# Shift, growth per cycle and cap height from via-to-line separations

## Structure and conventions

I work in the cross-section perpendicular to parallel, straight Ru lines. The line tops lie in the plane $z=0$. The line that my via has to contact ends at $x=0$, and its neighbour begins at $x=s$. An inhibitor on the Ru blocks growth there, so the dielectric cap grows on the dielectric between the lines. In my model the cap has a flat top at $z=h$ and vertical edges flush with the line edges, and the via etch removes none of it.

Without misalignment the via edge sits at $x=0$. A shift $\delta$ towards the neighbour, with $0\le\delta\le s$, moves it to $x=\delta$. The via metal then has two parts that matter:

- the part resting on the cap, with $x\le\delta$ and $z\ge h$;
- the part in the opening above its own line, with $x\le 0$ and $z\ge 0$.

The neighbour occupies $x\ge s$, $z\le 0$. I write $u=s-\delta$ for the horizontal gap that the shift leaves.

I want two unknowns, the shift $\delta$ and the growth per cycle $g$ of the cap. From them I want the cap height and the cycle number that secure a prescribed clearance $c$.

## Separation and required height

Take any point $(x,z)$ of the via metal on the cap and any point $(x',z')$ of the neighbour. Then $x'-x\ge u$ and $z-z'\ge h$. Both bounds are reached together at the corners $(\delta,h)$ and $(s,0)$, so the smallest separation is

$$D=\sqrt{u^2+h^2}.$$

The metal in the opening, and the via's own line, stay a distance $s$ from the neighbour for every $h$. The clearance of the whole structure is therefore $\min(s,D)$, and the demand $\min(s,D)\ge c$ splits into cases:

- For $c>s$, no cap height meets it.
- For $c\le s$ and $u\ge c$, it is met without a cap.
- For $c\le s$ and $0\le u<c$, it requires
$$h\ge h_*=\sqrt{c^2-u^2}=\sqrt{c^2-(s-\delta)^2}.$$

The required height depends on $s$ and $\delta$ through their difference. I will use this when I carry the errors through.

## The readings

The numbers in this section are made for the exercise and rounded as data are. Five test structures share one spacing and one shift, and differ in the number $N$ of deposition cycles. For each I have the separation $D$ between the neighbour and the via metal on the cap.

| Cycles $N$ | Reading $D$ (nm) |
|---|---|
| 10 | 4.2 |
| 25 | 4.7 |
| 40 | 5.6 |
| 55 | 6.8 |
| 70 | 8.1 |

The remaining data are:

- spacing $s$ = 9 nm, with standard uncertainty $\sigma_s$ = 0.2 nm;
- independent error of each reading, rounding included, with standard deviation $\sigma$ = 0.1 nm;
- a common relative scale error $\kappa$ of all readings, with zero mean and standard uncertainty $\sigma_\kappa$ = 1 %;
- required clearance $c$ = 7 nm, which is below $s$.

The errors of the spacing, the individual readings and the scale are taken as mutually independent.

For the growth I assume $h=gN$: each cycle adds the same height, from the first cycle on. I come back to this premise below, because a nucleation delay would break it.

## Turning the model into a straight line

Squaring the separation gives

$$D^2=u^2+g^2N^2.$$

With $y_i=D_i^2$, $x_i=N_i^2$, $a=u^2$ and $b=g^2$, this is the line $y=a+bx$. The intercept carries the horizontal gap, and the slope carries the growth per cycle.

An error $\varepsilon_i$ in $D_i$ becomes $2D_i\varepsilon_i$ in $y_i$ to first order. The standard deviation of $y_i$ is thus $2D_i\sigma$, and I minimise

$$\chi^2=\sum_i\frac{(y_i-a-bx_i)^2}{4\sigma^2D_i^2}.$$

Let $p_i=1/D_i^2$ and define

$$P_0=\sum_i p_i,\qquad P_1=\sum_i p_ix_i,\qquad P_2=\sum_i p_ix_i^2,\qquad M=\sum_i x_i .$$

Because $p_iy_i=1$, the sums containing $y$ reduce to $\sum p_iy_i=n$ and $\sum p_ix_iy_i=M$, where $n=5$. Setting the derivatives of $\chi^2$ to zero gives

$$aP_0+bP_1=n,\qquad aP_1+bP_2=M,$$

and hence

$$a=\frac{nP_2-MP_1}{\Delta},\qquad b=\frac{MP_0-nP_1}{\Delta},\qquad \Delta=P_0P_2-P_1^2 .$$

Can the data separate the two unknowns at all? Expanding $\Delta$ in pairs gives

$$\Delta=\sum_{i<j}p_ip_j(x_i-x_j)^2 .$$

This is positive as soon as two cycle numbers differ. Readings at a single cycle number give $\Delta=0$ and fix one combination of $u$ and $g$. My five cycle numbers are distinct, so the solution is unique.

## What the readings say

The sums are $P_0$ = 0.171 nm⁻², $P_1$ = 225 nm⁻² and $P_2$ = 6.64 × 10⁵ nm⁻². They give

- $a$ = 16.15 nm², so $u=\sqrt a$ = 4.02 nm;
- $b$ = 0.00997 nm², so $g=\sqrt b$ = 0.0998 nm per cycle;
- $\delta=s-u$ = 4.98 nm.

I take the positive roots because $u$ is a gap and $g$ is a growth. Putting the two parameters back into the model gives these separations:

| Cycles $N$ | Reading (nm) | Fitted line (nm) |
|---|---|---|
| 10 | 4.2 | 4.14 |
| 25 | 4.7 | 4.73 |
| 40 | 5.6 | 5.67 |
| 55 | 6.8 | 6.80 |
| 70 | 8.1 | 8.06 |

The minimum is $\chi^2$ = 1.02. Five readings less two parameters leave three degrees of freedom, and $\chi^2$ lies below that number. The stated reading error therefore accounts for the scatter, and I keep $\sigma$ as it is.

The required cap height and the corresponding cycle number are

$$h_*=\sqrt{c^2-a},\qquad N_*=\frac{h_*}{g}=\sqrt{\frac{c^2-a}{b}} .$$

I get $h_*$ = 5.73 nm and $N_*$ = 57.4 cycles. The latter is the point where the fitted separation crosses $c$. It lies between two of my cycle numbers, so I interpolate.

How many cycles does the cap need before the separation reaches the required clearance? The plot shows the five readings and the fitted separation $D=\sqrt{a+bN^2}$ against $N$, with $a$ = 16.15 nm² and $b$ = 0.00997 nm² held fixed, and marks $c$ = 7 nm. The curve starts out flat, where the horizontal gap dominates, then steepens and crosses $c$ at $N_*$ = 57.4, between the last two readings.

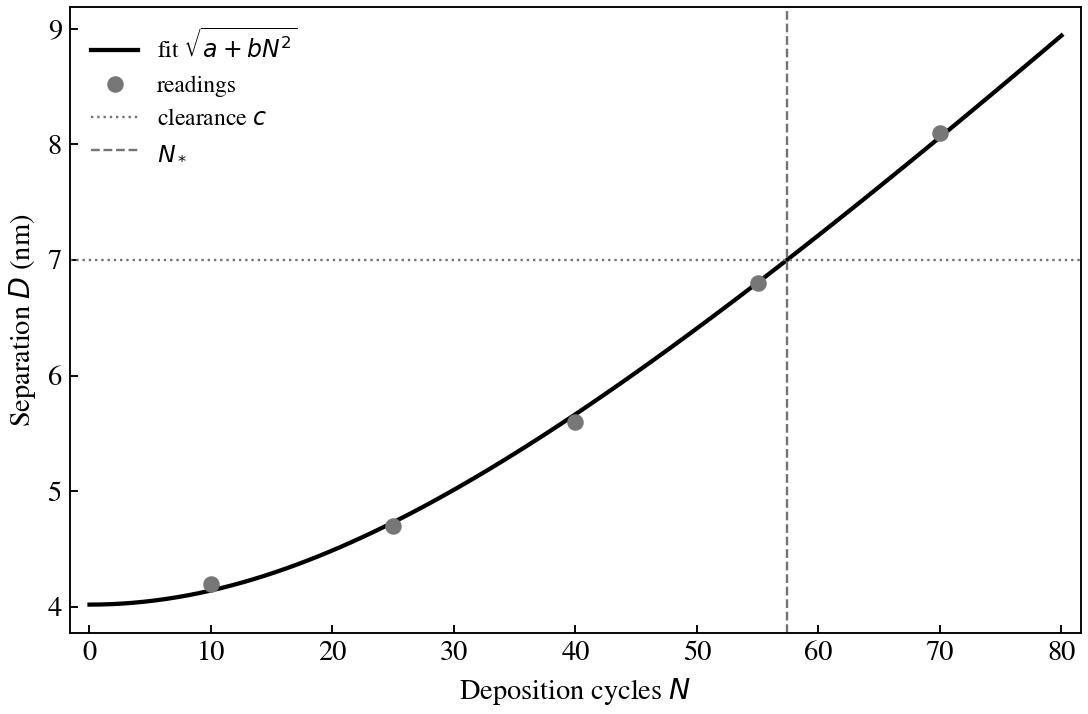

## Carrying the reading errors through

I differentiate the normal equations. Let $r_i=y_i-a-bx_i$ be the residuals. The first equation gives

$$\sum_i p_i(dy_i-da-x_i\,db)+\sum_i r_i\,dp_i=0,$$

and the second is the same with an extra factor $x_i$ in each sum. Residuals and weight changes are both of the order of the reading errors, so the terms $r_i\,dp_i$ are of second order and I drop them. Solving the two linear equations,

$$da=\frac1\Delta\sum_i p_i(P_2-P_1x_i)\,dy_i,\qquad db=\frac1\Delta\sum_i p_i(P_0x_i-P_1)\,dy_i .$$

Now $dy_i=2D_i\varepsilon_i$ with independent $\varepsilon_i$, and $p_i^2\,4D_i^2\sigma^2=4\sigma^2p_i$. For the intercept this gives

$$V_a=\frac{4\sigma^2}{\Delta^2}\sum_i p_i(P_2-P_1x_i)^2=\frac{4\sigma^2}{\Delta^2}\,(P_0P_2^2-P_1^2P_2)=\frac{4\sigma^2P_2}{\Delta}.$$

The same steps for the slope and for the mixed product give

$$V_b=\frac{4\sigma^2P_0}{\Delta},\qquad C_{ab}=-\frac{4\sigma^2P_1}{\Delta}.$$

The covariance is negative: an intercept that comes out too high goes, on average, with a slope that comes out too low. The correlation coefficient here is −0.669.

From $a=u^2$, $b=g^2$ and $h_*^2=c^2-a$ I read off

$$\sigma_u=\frac{\sqrt{V_a}}{2u},\qquad \sigma_g=\frac{\sqrt{V_b}}{2g},\qquad \sigma_h=\frac{\sqrt{V_a}}{2h_*}.$$

The last expression grows without bound as $c$ approaches $u$ from above, where $h_*$ goes to zero. There the linear treatment loses its premise. Here the reading errors contribute 0.081 nm to $u$, 0.0017 nm per cycle to $g$ and 0.057 nm to $h_*$.

For the cycle number I need both variances and the covariance. With $X=N_*^2=(c^2-a)/b$,

$$dX=-\frac{da+X\,db}{b},\qquad dN_*=\frac{dX}{2N_*},$$

so that

$$\sigma_N=\frac{\sqrt{V_a+2XC_{ab}+X^2V_b}}{2bN_*}.$$

This is 0.71 cycles. Had I left out $C_{ab}$, I would have obtained 1.1 cycles. The negative covariance lowers the uncertainty of the crossing point.

## The common scale error

A scale error multiplies every reading by $1+\kappa$. Then $P_0$, $P_1$ and $P_2$ acquire the factor $(1+\kappa)^{-2}$ and $\Delta$ acquires $(1+\kappa)^{-4}$, so $a$ and $b$ are both multiplied by $(1+\kappa)^2$. The fit stays equally good in relative terms, and its residuals give no warning. To first order in $\kappa$,

$$du=\kappa u,\qquad dg=\kappa g,\qquad dh_*=-\kappa\frac{u^2}{h_*}.$$

For the cycle number, $X$ becomes $[c^2(1+\kappa)^{-2}-a]/b$, and therefore

$$dN_*=-\kappa\frac{c^2}{bN_*}=-\kappa\frac{c^2}{g\,h_*}.$$

Readings that are too large make me stop the deposition too early. With $\kappa$ at its standard uncertainty the change in $N_*$ has magnitude 0.86 cycles. This exceeds the contribution of the independent errors. Repeating the readings under the same scale would reduce $\sigma_N$ and leave this part untouched.

## Where the spacing error goes

The spacing enters when I convert $u$ into $\delta=s-u$. The three independent sources give

$$\sigma_{\delta}^2=\sigma_s^2+\sigma_u^2+(\sigma_\kappa u)^2 .$$

The result is 0.22 nm, and $\sigma_s$ is its largest part.

The required height is computed from $u$, which the separations supply directly, so $\sigma_s$ drops out:

$$\sigma_{h,\mathrm{tot}}^2=\sigma_h^2+\left(\sigma_\kappa\frac{u^2}{h_*}\right)^2 .$$

This gives 0.063 nm. Suppose I had instead inserted $s$ and $\delta$ into $h_*$ and treated $s$ as free of error. Since $\partial h_*/\partial\delta=u/h_*$, I would have quoted $u\sigma_\delta/h_*$ = 0.15 nm. That is too large, because the error of $s$ in the inferred $\delta$ cancels against the same error in $s$.

## What a nucleation delay would do

Let the cap start after a small delay of $N_0$ cycles, so that $h=g(N-N_0)$. To first order in $N_0$ the data follow

$$y_i=a+bx_i-2bN_0N_i .$$

If I still fit the line without delay, the last term acts as an error $dy_i$. With $Q_1=\sum p_iN_i$ and $Q_3=\sum p_iN_i^3$, the formulas for $da$ and $db$ give

$$da=-2bN_0v_1,\qquad db=-2bN_0v_2,$$

$$v_1=\frac{P_2Q_1-P_1Q_3}{\Delta},\qquad v_2=\frac{P_0Q_3-P_1Q_1}{\Delta}.$$

The inferred height moves by $-da/(2h_*)=bN_0v_1/h_*$, which is 0.024 nm per cycle of delay. The inferred cycle number moves by $N_0(v_1+Xv_2)/N_*$. The true cycle number moves too, by $N_0$, because the deposition must make up the delay. The bias per cycle of delay is the difference

$$\beta=\frac{v_1+Xv_2}{N_*}-1 .$$

I find $\beta$ = −0.022. For a delay of one cycle the linear estimate of this bias is smaller in magnitude than $\sigma_N$. The fit absorbs most of the delay in its two parameters, and the crossing point of the separation with $c$ moves along with the data.

## Result and choice of cycle number

I combine the independent and the scale contributions in quadrature:

| Quantity | Inferred value | Standard uncertainty |
|---|---|---|
| Shift $\delta$ (nm) | 4.98 | 0.22 |
| Growth per cycle $g$ (nm) | 0.0998 | 0.0019 |
| Required height $h_*$ (nm) | 5.73 | 0.06 |
| Required cycles $N_*$ | 57.4 | 1.1 |

As a margin I choose two standard uncertainties above $N_*$ and round up to a whole cycle. This gives 60 cycles, a cap of 5.99 nm and a fitted separation of 7.21 nm, which exceeds the required clearance.

Now I can open the envelope. The readings were made with an assumed shift of 5 nm and an assumed growth of 0.1 nm per cycle, then disturbed and rounded. Each reading lies within one $\sigma$ of its undisturbed value. Both inferred parameters agree with the assumed ones within their standard uncertainties. With the assumed shift and the stated spacing, the height formula gives

$$h_*=\sqrt{c^2-(s-\delta)^2},$$

that is, 5.74 nm, and the height inferred from the readings agrees with it within $\sigma_{h,\mathrm{tot}}$.